\section{Filamentation gain in broad-area diode lasers}

\subsection{Model and conventions}

A forward wave travels along $z$ in a slab waveguide that is uniform in the lateral direction $x$. Its field is $E(x,z)\,e^{i(\beta z-\omega t)}$ times a fixed vertical profile, with $\beta=2\pi n/\lambda$, effective index $n$ and vacuum wavelength $\lambda$. The slowly varying amplitude is scaled so that $I=|E|^2$ is the guided power per unit lateral width.

The local modal power gain is $\tilde g=\Gamma a(N-N_{\mathrm{tr}})$, where $\Gamma$ is the confinement factor, $a$ the differential gain, $N$ the carrier density and $N_{\mathrm{tr}}$ its transparency value. Mirror loss is spread evenly along the cavity, and the total loss equals the saturated modal gain $g$ of the uniform state. That state therefore has a constant intensity $I_0$. The linewidth enhancement factor $\alpha>0$ is defined by an effective-index change $\delta n=-\alpha\,\delta\tilde g\,\lambda/(4\pi)$. With the index of the uniform state included in $\beta$, the paraxial field equation is
\begin{equation}
\frac{\partial E}{\partial z}=\frac{i}{2\beta}\frac{\partial^2E}{\partial x^2}+\frac{1-i\alpha}{2}\,(\tilde g-g)\,E .
\label{eq:field}
\end{equation}

The carriers sit in a layer of thickness $d$. They are pumped uniformly, recombine with a constant lifetime $\tau$, diffuse laterally with coefficient $D$, and are consumed by stimulated emission. In the steady state, the carrier balance multiplied by $\Gamma a\tau$ reads
\begin{equation}
L_D^2\frac{\partial^2\tilde g}{\partial x^2}-\tilde g+g_0-\tilde g\,\frac{I}{I_s}=0,
\qquad L_D^2=D\tau,\qquad I_s=\frac{\hbar\omega d}{\Gamma a\tau},
\label{eq:carrier}
\end{equation}
where $g_0$ is the unsaturated modal gain. With $r=I_0/I_s$, the uniform state obeys $g_0=g(1+r)$.

A small ripple of wavenumber $k$ is written as
\begin{equation}
E=\sqrt{I_0}\,\bigl[1+(u+iv)\cos kx\bigr],
\label{eq:ripple}
\end{equation}
with real $u(z)$ and $v(z)$. To first order the relative intensity ripple is $2u\cos kx$. The gain response is proportional to it and defines a rate $G$ through
\begin{equation}
\delta\tilde g=-2Gu\cos kx .
\label{eq:Gdef}
\end{equation}
Insertion into Eq.~(\ref{eq:field}) and separation of real and imaginary parts give
\begin{equation}
\frac{du}{dz}=-Gu+\kappa v,\qquad
\frac{dv}{dz}=(\alpha G-\kappa)u,\qquad
\kappa=\frac{k^2}{2\beta}.
\label{eq:uv}
\end{equation}
For $u,v\propto e^{sz}$ the rate obeys
\begin{equation}
s^2+Gs-\kappa(\alpha G-\kappa)=0,
\label{eq:quad}
\end{equation}
and its root with the larger real part is
\begin{equation}
s=-\frac G2+\sqrt{\frac{G^2}{4}+\kappa(\alpha G-\kappa)} .
\label{eq:s}
\end{equation}
This rate applies to the field ripple and, to first order, to the relative intensity ripple. What remains is to find $G$ from the carrier balance.

\subsection{The model device}

The setting is a low-confinement large-optical-cavity laser at $\lambda=975$~nm, with a cavity length of 4~mm and a guided power of 5~W spread over a width of 100~$\mu$m. The other parameters are assumed: $n=3.4$, $\Gamma=0.005$, $d=8$~nm, $a=0.1$~nm$^2$, $\tau=2$~ns, $D=20$~cm$^2$/s, $g=6$~cm$^{-1}$ and $\alpha=3$. The finite width serves to set $I_0$; the ripple is treated as that of a laterally unbounded medium.

These values give $I_s=1.63$~W/mm, $r=30.7$ and $L_D=2.00$~$\mu$m. All numerical results below belong to this model device.

\subsection{Wrong attempt: diffusion length of the unlit layer}

\textbf{The argument in this subsection is wrong, and so are its results.} They carry the subscript w.

Without diffusion, Eq.~(\ref{eq:carrier}) gives $\tilde g=g_0/(1+I/I_s)$. Its first-order response to the ripple is
\begin{equation}
\delta\tilde g_{\mathrm{local}}=-2u\,g\,\frac{r}{1+r}\cos kx .
\label{eq:local}
\end{equation}
Carriers diffuse over a length $L_D$ before they recombine, so the ripple in the gain is smoothed by the factor $1/(1+k^2L_D^2)$. Hence
\begin{equation}
G_{\mathrm w}=g\,\frac{r}{1+r}\,\frac{1}{1+k^2L_D^2}.
\label{eq:wrong}
\end{equation}
With $G_{\mathrm w}$ in place of $G$, the maximum of Eq.~(\ref{eq:s}) over $k$ is $s_{\mathrm w}=5.56$~cm$^{-1}$, at a ripple period of 35.6~$\mu$m. The condition $\kappa=\alpha G_{\mathrm w}$ puts the shortest unstable period at 25.4~$\mu$m. A ripple with a period of 24~$\mu$m would accordingly die out.

\subsection{The symptom}

Let $r$ grow without bound while $g$ and $k$ stay fixed. Equation~(\ref{eq:wrong}) then tends to
\begin{equation}
G_{\mathrm w}\to\frac{g}{1+k^2L_D^2},
\label{eq:wronglimit}
\end{equation}
so diffusion would keep smoothing the gain however strong the light is.

The carrier balance contradicts this. Division of Eq.~(\ref{eq:carrier}) by $r$, with $g_0=g(1+r)$, gives
\begin{equation}
\frac1r\left(L_D^2\frac{\partial^2\tilde g}{\partial x^2}-\tilde g+g\right)+g-\tilde g\,\frac{I}{I_0}=0 .
\label{eq:strong}
\end{equation}
For a bounded response at fixed $k$ the bracket stays bounded, and its contribution vanishes as $r\to\infty$. What is left is $\tilde gI=gI_0$: stimulated emission consumes the uniform pump at each position. To first order $\delta\tilde g=-2ug\cos kx$, and therefore $G\to g$ for every fixed $k$. The factor $1/(1+k^2L_D^2)$ in Eq.~(\ref{eq:wronglimit}) has no place in this limit.

The same fault appears at finite intensity. The first-order part of Eq.~(\ref{eq:carrier}) requires $(1+r+k^2L_D^2)\,G=gr$. With $G_{\mathrm w}$ on the left, the fraction of the right-hand side left unbalanced is
\begin{equation}
1-\frac{(1+r+k^2L_D^2)\,G_{\mathrm w}}{gr}
=\frac{r\,k^2L_D^2}{(1+r)(1+k^2L_D^2)} .
\label{eq:missing}
\end{equation}
For the 24~$\mu$m ripple in the model device this fraction is 0.208.

\subsection{The faulty line}

The fault enters at Eq.~(\ref{eq:wrong}), with the length in the smoothing factor. The length $L_D=\sqrt{D\tau}$ belongs to carriers that are removed at the rate $1/\tau$. In the lit layer, stimulated emission also removes them. A gain disturbance $f(x)$ at fixed intensity $I_0$ obeys, away from its source,
\begin{equation}
L_D^2\frac{d^2f}{dx^2}=(1+r)f ,
\label{eq:disturbance}
\end{equation}
and its decaying solutions are $f\propto e^{-|x|/L_{\mathrm{eff}}}$ with
\begin{equation}
L_{\mathrm{eff}}=\frac{L_D}{\sqrt{1+r}} .
\label{eq:Leff}
\end{equation}
The removal rate of the disturbance is $(1+r)/\tau$, and the diffusion length shrinks accordingly. In the model device it falls from 2.00~$\mu$m to 0.355~$\mu$m. The attempt includes stimulated emission in the strength of the local response, Eq.~(\ref{eq:local}), but omits it from the distance over which that response spreads.

\subsection{Mended derivation}

Set $\tilde g=g+\delta\tilde g$ and $I=I_0(1+2u\cos kx)$ in Eq.~(\ref{eq:carrier}). The terms of zeroth order cancel. Those of first order are
\begin{equation}
L_D^2\frac{\partial^2\delta\tilde g}{\partial x^2}-(1+r)\,\delta\tilde g=2gru\cos kx .
\label{eq:first}
\end{equation}
For a response proportional to $\cos kx$, the second derivative gives $-k^2\delta\tilde g$, so that
\begin{equation}
\delta\tilde g=-\frac{2gr}{1+r+k^2L_D^2}\,u\cos kx .
\label{eq:response}
\end{equation}
Comparison with Eq.~(\ref{eq:Gdef}) yields
\begin{equation}
G=\frac{g\,I_0/I_s}{1+I_0/I_s+k^2L_D^2}
=\frac{G_0}{1+k^2L_{\mathrm{eff}}^2},
\qquad G_0=g\,\frac{r}{1+r}.
\label{eq:G}
\end{equation}
The second form has the structure of Eq.~(\ref{eq:wrong}) with $L_{\mathrm{eff}}$ in place of $L_D$. As $r\to\infty$ it tends to $g$, as the balance demands. Equations~(\ref{eq:s}) and~(\ref{eq:G}) together are the filamentation gain.

\paragraph{Unstable band.} The two roots of Eq.~(\ref{eq:quad}) have the sum $-G$ and the product $-\kappa(\alpha G-\kappa)$. For $0<\kappa<\alpha G$ the product is negative, and one root is real and positive: the ripple grows. For $\kappa>\alpha G$ the product is positive and the sum negative, so both roots have negative real parts and the ripple decays. Since $\kappa$ rises with $k$ while $G$ falls, there is a single edge $k_c$. The condition $\kappa=\alpha G$ is a quadratic in $k^2$, with the positive solution
\begin{equation}
k_c^2=\frac{-1+\sqrt{1+8\beta\alpha G_0L_{\mathrm{eff}}^2}}{2L_{\mathrm{eff}}^2}.
\label{eq:edge}
\end{equation}
The wrong edge follows on replacing $L_{\mathrm{eff}}$ by $L_D$.

\paragraph{Peak without diffusion.} For $L_D=0$ the rate $G=G_0$ does not depend on $k$. The product $\kappa(\alpha G_0-\kappa)$ is then largest at $\kappa=\alpha G_0/2$, where
\begin{equation}
s_{\max}=\frac{G_0}{2}\left(\sqrt{1+\alpha^2}-1\right).
\label{eq:peak}
\end{equation}
For the model device this is 6.28~cm$^{-1}$. With diffusion, $G$ varies with $k$, and the peak is found by numerical maximisation of Eq.~(\ref{eq:s}).

\paragraph{Sign of the error.} For $r>0$ and $k>0$,
\begin{equation}
(1+r)(1+k^2L_D^2)-(1+r+k^2L_D^2)=r\,k^2L_D^2>0 ,
\label{eq:order}
\end{equation}
so $G_{\mathrm w}<G$, and the wrong unstable band lies inside the right one. Differentiation of Eq.~(\ref{eq:quad}) at fixed $\kappa$ gives
\begin{equation}
\frac{\partial s}{\partial G}=\frac{\alpha\kappa-s}{2s+G}.
\label{eq:slope}
\end{equation}
At $s=\alpha\kappa$ the left side of Eq.~(\ref{eq:quad}) equals $\kappa^2(1+\alpha^2)>0$. That left side increases with $s$ for $s>0$, so the positive root lies below $\alpha\kappa$ and the slope is positive. At each $k$ in the wrong unstable band, the slip therefore lowers the growth rate. It lowers the peak as well.

\subsection{Size of the error}

Table~\ref{tab:error} compares the two results for the model device. The pass factor is $e^{sL}$ at the peak, with $L$ the cavity length.

\begin{table}[h]
\caption{Effect of using $L_D$ in place of $L_{\mathrm{eff}}$.}
\label{tab:error}
\begin{tabular}{lcc}
\hline
Quantity & Wrong & Mended \\
\hline
Peak growth rate (cm$^{-1}$) & 5.56 & 6.25 \\
Period at the peak ($\mu$m) & 35.6 & 32.3 \\
Pass factor at the peak & 9.25 & 12.2 \\
Shortest unstable period ($\mu$m) & 25.4 & 22.8 \\
Re $s$ at a period of 24~$\mu$m (cm$^{-1}$) & $-2.28$ & $2.95$ \\
\hline
\end{tabular}
\end{table}

The slip understates the peak growth rate by 11.1\% of its mended value. Over one pass, the mended peak factor exceeds the wrong one by a factor of 1.32.

For the 24~$\mu$m ripple the error reaches the sign. There $\kappa$ lies between $\alpha G_{\mathrm w}$ and $\alpha G$. The wrong formula has a negative radicand and predicts an oscillation damped at the rate $G_{\mathrm w}/2$, whereas the mended formula gives growth.

The mended formula gives faster growth than the wrong one throughout the wrong unstable band, and its own band reaches to shorter periods. The figure shows this as Re $s$ against the ripple period $2\pi/k$, with the parameters of the model device held fixed, among them $r=30.7$ and $L_D=2.00$~$\mu$m. At the marked period of 24~$\mu$m the mended curve lies above zero and the wrong one below it.

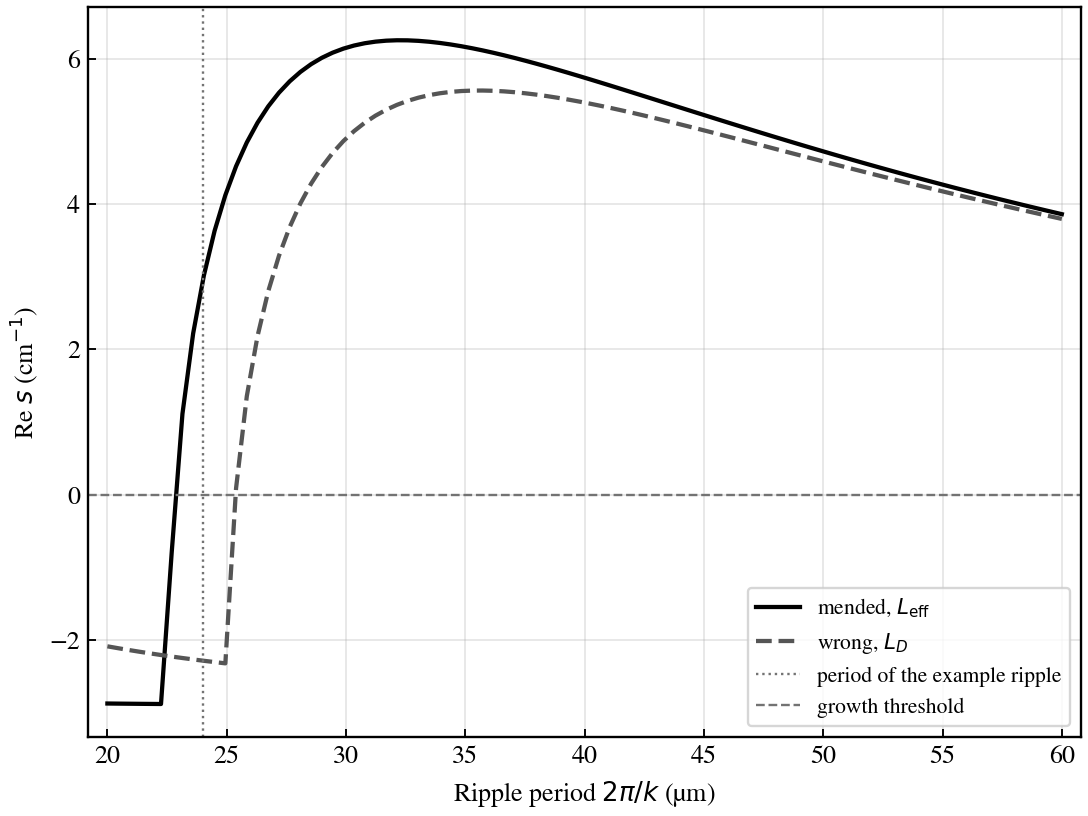

Low confinement moderates the slip without removing it. At fixed $I_0$, $d$, $a$ and $\tau$, the ratio $r$ is proportional to $\Gamma$, and the unbalanced fraction in Eq.~(\ref{eq:missing}) rises with $r$ at fixed $k$ and $L_D$. A smaller $\Gamma$ thus reduces that fraction. In the model device $r$ is nevertheless 30.7, and stimulated emission removes a gain disturbance faster than recombination does by that factor.